# Choosing the bias for a 50 nm copper-ion film

A 50 nm SiO₂ film at 423 K lies between a copper anode, which supplies ions, and a cathode that blocks them. Once the film has filled and the net ion current has stopped, the field at the anode must still point into the film, even if the film comes out 3 nm too thick. The available biases are 0.04, 0.12 and 0.20 V, and the ion concentration at the cathode should be as low as possible. The map shows the final state in a mean-field model of point ions, with the concentration at the anode held at $C_0=10^{16}$ cm⁻³.

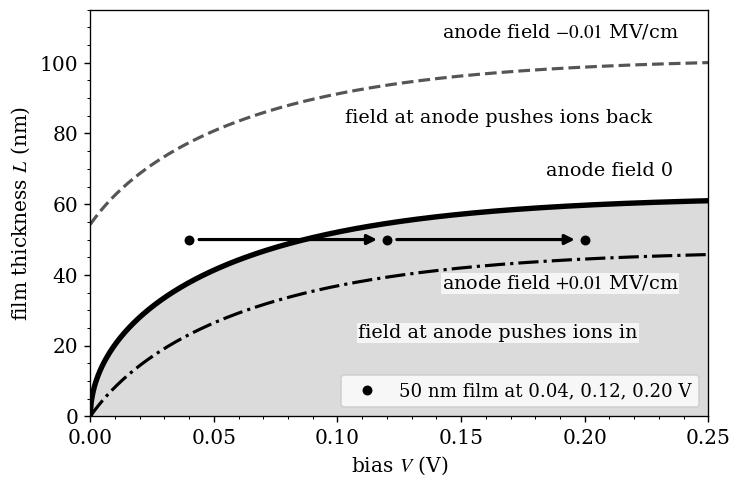

**Follow one ion from the anode.** At the left dot, the charge of the ions already in the film has reversed the field at the anode. A newly entered ion is pushed back. Only diffusion can take it over a potential maximum inside the film, beyond which the field carries it to the cathode. This setting fails.

Now follow the first arrow. Where it crosses the solid line, the maximum reaches the anode and disappears. At the middle dot the field helps the ion from its first step, while diffusion drives the equal return flow.

**Check the thickness.** Above the middle dot, the solid line lies 4 to 5 nm higher. The 3 nm tolerance fits, with more than 1 nm to spare.

**Price the next step.** The second arrow is as long as the first, but the solid line climbs far less above it: the thickness margin grows by only about 5 nm. Most of the added voltage drops across the crowded layer near the cathode. There the final concentration is $C_0e^{V/V_T}$, where $V$ is the bias and $V_T=36.45$ mV is the thermal voltage. Going from 0.12 to 0.20 V multiplies it by

$$e^{0.08/0.03645}\approx 9.$$

**Choice: 0.12 V.** The thickness margin is 4 to 5 nm; the voltage margin is the distance from the crossing to the middle dot.

Two conditions come with this choice:

- **Contact potential.** $V$ is the whole potential drop across the film. A difference in electrode work functions can add or remove some tenths of a volt, more than the voltage margin, so the supply must be set to compensate for it.
- **Anode concentration.** At fixed bias, the solid line's height scales as $C_0^{-1/2}$. At exactly 50 nm, the design therefore tolerates a rise in $C_0$ by a factor of only $(54.5/50)^2\approx1.2$. Real interfaces vary by orders of magnitude, so $C_0$ has to be known before this choice is carried over to a real film, and even then the mean-field boundary is only a guide.

**If the specification tightens** to an inward anode field of at least 0.01 MV/cm, follow the dash-dotted line to the right edge. It stays below 50 nm throughout, so the remedy within this range is a thinner film.